\section*{The zero-field dip of the leakage current: comments in the margin}

\paragraph{The statement under comment.}
A double dot carries current through the charge cycle $(0,1)\to(1,1)\to(0,2)\to(0,1)$, where $(n,m)$ counts the holes in the left and right dot. Spin-orbit interaction lets a hole change its pseudospin while it tunnels between the dots. The claim is
\begin{equation}
I(B)=I_{\max}\left[1-\frac{8}{9}\,\frac{B_c^2}{B^2+B_c^2}\right],\qquad I_{\max}=12\,e\,w ,
\label{claim}
\end{equation}
where $e>0$ is the elementary charge and $w$ is the relaxation rate from any $(1,1)$ state to any other state of an orthonormal set. The comments below derive \eqref{claim} and the width $B_c$.

\paragraph{Premises.}
(a) Each dot holds a hole in one Kramers doublet, treated as a pseudospin $1/2$. Both dots have the same scalar factor $g>0$, so the Zeeman term is $H_Z=E_Z\,\mathbf b\cdot\mathbf S$, with $E_Z=g\mu_B B$, unit vector $\mathbf b$ along the field and dimensionless total pseudospin $\mathbf S$.

(b) Of the $(0,2)$ states, the singlet $|02\rangle$ alone takes part. It lies at energy $\delta$ relative to the $(1,1)$ states, which are degenerate at $B=0$ apart from their coupling to it. It empties into the drain at rate $\Gamma$.

(c) After an exit the dot is refilled at once, and each of the four $(1,1)$ states is equally likely.

(d) Relaxation has no preferred basis and is equally fast up and down in energy.

(e) The $(1,1)$ combination coupled to $|02\rangle$ empties in a time much shorter than $1/w$.

\paragraph{Why the coupling is a real vector with four components.}
Let $|T_j\rangle$, $j=x,y,z$, be the triplet with zero pseudospin projection on axis $j$, with phases
\begin{equation}
|T_x\rangle=\frac{|\!\downarrow\downarrow\rangle-|\!\uparrow\uparrow\rangle}{\sqrt2},\quad
|T_y\rangle=\frac{i(|\!\downarrow\downarrow\rangle+|\!\uparrow\uparrow\rangle)}{\sqrt2},\quad
|T_z\rangle=\frac{|\!\uparrow\downarrow\rangle+|\!\downarrow\uparrow\rangle}{\sqrt2}.
\end{equation}
Time reversal sends $\uparrow$ to $\downarrow$, $\downarrow$ to $-\!\uparrow$, and conjugates coefficients. It leaves the singlet $|S\rangle=(|\!\uparrow\downarrow\rangle-|\!\downarrow\uparrow\rangle)/\sqrt2$ unchanged and reverses the sign of each $|T_j\rangle$. The states $|\tau_j\rangle=i|T_j\rangle$ are therefore unchanged too, because the conjugated factor $i$ supplies a second minus sign. The phase of $|02\rangle$ is chosen so that it is also unchanged.

At $B=0$ the Hamiltonian is invariant under time reversal. Its matrix elements between invariant states are then real. The interdot coupling is consequently
\begin{equation}
H_t=t\,\big(|m\rangle\langle 02|+|02\rangle\langle m|\big),\qquad
|m\rangle=\cos\eta\,|S\rangle+\sin\eta\sum_j n_j|\tau_j\rangle ,
\label{bright}
\end{equation}
with $t>0$, a real unit vector $\mathbf n$ (the spin-orbit axis) and a mixing angle $\eta$. The value $\sin\eta=0$ is tunnelling that conserves pseudospin.

\paragraph{Why three states are blocked at zero field.}
Equation \eqref{bright} contains one $(1,1)$ vector, $|m\rangle$. The three-dimensional space orthogonal to it has no matrix element to $|02\rangle$. At $B=0$ nothing else in the Hamiltonian connects these states to $|m\rangle$, so they can leave by relaxation alone.

\paragraph{What the field does to the coupled state.}
With the phases above, $S_j|\tau_k\rangle=i\sum_l\epsilon_{jkl}|\tau_l\rangle$ and $S_j|S\rangle=0$. Hence
\begin{equation}
H_Z|m\rangle=iE_Z\sin\eta\sum_l(\mathbf b\times\mathbf n)_l\,|\tau_l\rangle .
\label{hzm}
\end{equation}
Since $\mathbf n\cdot(\mathbf b\times\mathbf n)=0$, the mean value $\langle m|H_Z|m\rangle$ vanishes. With $\theta$ the angle between field and spin-orbit axis, the squared norm is
\begin{equation}
\|H_Z m\|^2=E_Z^2\sin^2\eta\,\sin^2\theta .
\label{norm}
\end{equation}
The vector in \eqref{hzm} lies wholly in the blocked space. The field thus connects blocked states to $|m\rangle$ when $\sin\eta\sin\theta\neq0$.

\paragraph{Why one state stays blocked.}
Let $|\tau_b\rangle=\sum_j b_j|\tau_j\rangle$ and
\begin{equation}
|d\rangle=\frac{\sin\eta\cos\theta\,|S\rangle-\cos\eta\,|\tau_b\rangle}{D},\qquad
D=\sqrt{1-\sin^2\eta\,\sin^2\theta},
\end{equation}
where $D>0$ is taken as a premise. Both $|S\rangle$ and $|\tau_b\rangle$ have zero pseudospin projection on the field, so $H_Z|d\rangle=0$. Moreover $D\langle m|d\rangle=\cos\eta\sin\eta\cos\theta-\sin\eta\cos\eta\cos\theta=0$. The state $|d\rangle$ is therefore an eigenstate of the full Hamiltonian without any $|02\rangle$ part, whatever the field strength.

\paragraph{Why the other two open at the same rate.}
Let $P$ project on the blocked space. In a real basis of that space $PH_ZP$ is imaginary and antisymmetric. Its three eigenvalues are thus $0,+E,-E$, and the eigenvectors $|+\rangle$ and $|-\rangle$ can be chosen as complex conjugates of each other. The eigenvalue $0$ belongs to $|d\rangle$. Taking the trace of the square gives
\begin{equation}
2E^2=\mathrm{Tr}\,H_Z^2-2\|H_Zm\|^2=2E_Z^2-2E_Z^2\sin^2\eta\sin^2\theta ,
\qquad E=E_Z D .
\end{equation}
Write $h_\pm=\langle m|H_Z|\pm\rangle$. Because $|m\rangle$ is real and $H_Z$ imaginary, $h_-=-h_+^*$, so the two magnitudes agree. The state $|d\rangle$ has no such element. Completeness and \eqref{norm} then give
\begin{equation}
|h_+|^2=|h_-|^2=\tfrac12E_Z^2\sin^2\eta\,\sin^2\theta .
\label{h}
\end{equation}

\paragraph{From matrix element to escape rate.}
Between relaxation events, amplitudes evolve with
\begin{equation}
K=H_Z+H_t+\Delta\,|02\rangle\langle02|,\qquad \Delta=\delta-\tfrac{i}{2}\hbar\Gamma .
\label{K}
\end{equation}
Start from $|s\rangle=|+\rangle$ or $|-\rangle$, with $h=\langle m|H_Z|s\rangle$, and seek an eigenvector $|s\rangle+c|m\rangle+a|02\rangle$ with eigenvalue $\lambda$. Its components along $|m\rangle$ and $|02\rangle$ read
\begin{equation}
h+ta=\lambda c,\qquad tc+\Delta a=\lambda a .
\end{equation}
The second equation gives $c=(\lambda-\Delta)a/t$. Insertion in the first yields
\begin{equation}
a=-\frac{h}{t}\left[1-\frac{\lambda(\lambda-\Delta)}{t^2}\right]^{-1}.
\end{equation}
The field is now restricted to the window
\begin{equation}
E_Z^2\ll t^2,\qquad E_Z|\Delta|\ll t^2 ,
\label{window}
\end{equation}
with $D$ not small. To leading order $\lambda=\pm E$ and $a=-h/t$, while $|c|=|\lambda-\Delta||h|/t^2\ll1$. The admixture $u$ of the other split state, left out of the ansatz, obeys $|u|\simeq|h||c|/(2E)\le|c|/(2\sqrt2\,D)$, so it is small as well.

The anti-Hermitian part of $K$ reduces the norm at the rate $\Gamma|a|^2$. Since the norm is 1 to leading order, \eqref{h} gives the escape rate of both states:
\begin{equation}
\gamma=\Gamma\,\frac{|h|^2}{t^2}=\frac{\Gamma}{2}\left(\frac{E_Z\sin\eta\sin\theta}{t}\right)^2 .
\label{gamma}
\end{equation}
The detuning $\delta$ has dropped out. It enters through the window \eqref{window} and premise (e).

\paragraph{Relaxation as a fresh draw.}
A jump from each state to each of the three others at rate $w$ is the same process as a fresh draw among all four states at rate $4w$. A quarter of the draws returns the old state and changes nothing, and each other state is reached at rate $4w/4=w$. In the basis-free form of premise (d), a draw replaces the density matrix by the equal mixture of the four $(1,1)$ states. This mixture is diagonal in every orthonormal basis, including $|m\rangle,|d\rangle,|+\rangle,|-\rangle$. Refilling after an exit produces the same mixture, so every attempt to leave starts alike.

\paragraph{The current from the mean length of an attempt.}
An attempt ends by an exit or by a draw. The eigenvectors found above are orthogonal to leading order. The probability of no exit up to time $s$ is then the average of the four separate survival probabilities. The contribution of $|m\rangle$ is dropped by premise (e). The mean length of an attempt is
\begin{equation}
L=\frac14\int_0^\infty\!\left(1+2e^{-\gamma s}\right)e^{-4ws}\,ds
=\frac14\left[\frac1{4w}+\frac2{4w+\gamma}\right].
\label{L}
\end{equation}
A draw ends the attempt with probability $4wL$, so one exit takes $1/(1-4wL)$ attempts on average. The mean time per transferred hole is $L/(1-4wL)$, and
\begin{equation}
I=e\left(\frac1L-4w\right)=4ew\,\frac{4w+3\gamma}{12w+\gamma}
=12ew\left[1-\frac89\,\frac{12w}{12w+\gamma}\right].
\label{I}
\end{equation}

\paragraph{Reading off the two limits.}
For $\gamma=0$ equation \eqref{I} gives $I(0)=4ew/3$. Direct counting agrees: three of four holes enter a blocked state, and each waits a mean time $1/w$ for the jump to $|m\rangle$. The mean time per hole is $3/(4w)$.

For $\gamma\gg12w$ the current tends to $12ew$. One hole in four now enters $|d\rangle$, from which three open states are reached at total rate $3w$. The mean time per hole is $1/(12w)$. The ratio 9 of the two currents is a factor 3 from the number of blocked states times a factor 3 from the number of open ones.

\paragraph{The width and its dependence on angle.}
By \eqref{gamma}, $\gamma$ is proportional to $B^2$. Defining $B_c$ by $\gamma(B_c)=12w$ turns \eqref{I} into \eqref{claim}, with
\begin{equation}
B_c=\frac{2t}{g\mu_B|\sin\eta\,\sin\theta|}\sqrt{\frac{6w}{\Gamma}} .
\label{Bc}
\end{equation}
At $B=B_c$ the current is $5I_{\max}/9$, halfway between $I_{\max}/9$ and $I_{\max}$, so $B_c$ is the half width of the dip. The limit $I_{\max}$ refers to fields with $B\gg B_c$ that still satisfy \eqref{window}.

Turning the field towards $\mathbf n$ widens the dip as $1/|\sin\theta|$. For $\theta=0$ equation \eqref{hzm} gives $H_Z|m\rangle=0$. Three states then stay blocked at any field strength, and the current keeps the value $4ew/3$.

\paragraph{Illustration: a model planar Ge double dot.}
The field lies in the plane of the dots, as does the assumed spin-orbit axis. The other assumed parameters are $t=$ 0.02 meV, $\delta=$ 0.005 meV, $g=$ 0.3, $\eta=$ 40$^\circ$, $1/\Gamma=$ 0.100 ns and $1/w=$ 5.00 $\mu$s. The field has strength 0.05 T and angle $\theta=$ 60$^\circ$.

Equation \eqref{I} gives $I(0)=$ 0.0427 pA and $I_{\max}=$ 0.385 pA, and \eqref{Bc} gives $B_c=$ 0.0453 T. At the chosen field the current is
\begin{equation}
I=\text{0.230 pA}.
\end{equation}
The ratios required to be small in \eqref{window} are $E_Z^2/t^2=$ 0.0019 and $E_Z|\Delta|/t^2=$ 0.013.

The leading-order steps can be checked by keeping all five states. Let $X$ be the time integral of the density matrix over one attempt, with the draw acting on $|02\rangle$ as well, and let $P_{11}$ project on the four $(1,1)$ states. Integrating the equation of motion over time gives
\begin{equation}
\frac{i}{\hbar}\left(KX-XK^\dagger\right)+4wX=\frac14P_{11},\qquad L=\mathrm{Tr}\,X .
\end{equation}
With this $L$, the relation $I=e(1/L-4w)$ yields 0.230 pA, which agrees with the closed formula within 1 percent.

Turning the same field to $\theta=$ 30$^\circ$ raises $B_c$ to 0.0785 T and lowers the current to 0.141 pA. In this model the rotation changes the width of the dip and leaves its two limiting currents unchanged.

The widening of the dip as the field turns towards $\mathbf n$ is shown by plotting \eqref{I} against $B$ for three angles $\theta$, with negative $B$ standing for the reversed field. Held fixed are $t=$ 0.02 meV, $g=$ 0.3, $\eta=$ 40$^\circ$, $1/\Gamma=$ 0.100 ns and $1/w=$ 5.00 $\mu$s. The curves for 60$^\circ$ and 30$^\circ$ start from the same minimum and rise towards the same $I_{\max}$, the second more slowly, while for $\theta=0$ the current stays at its zero-field value.

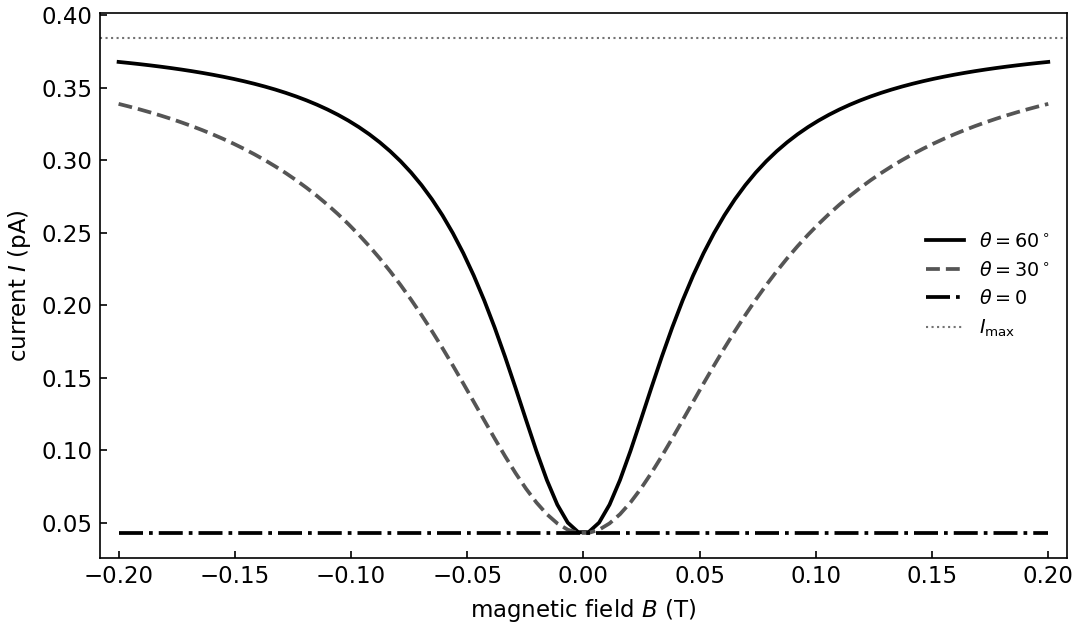

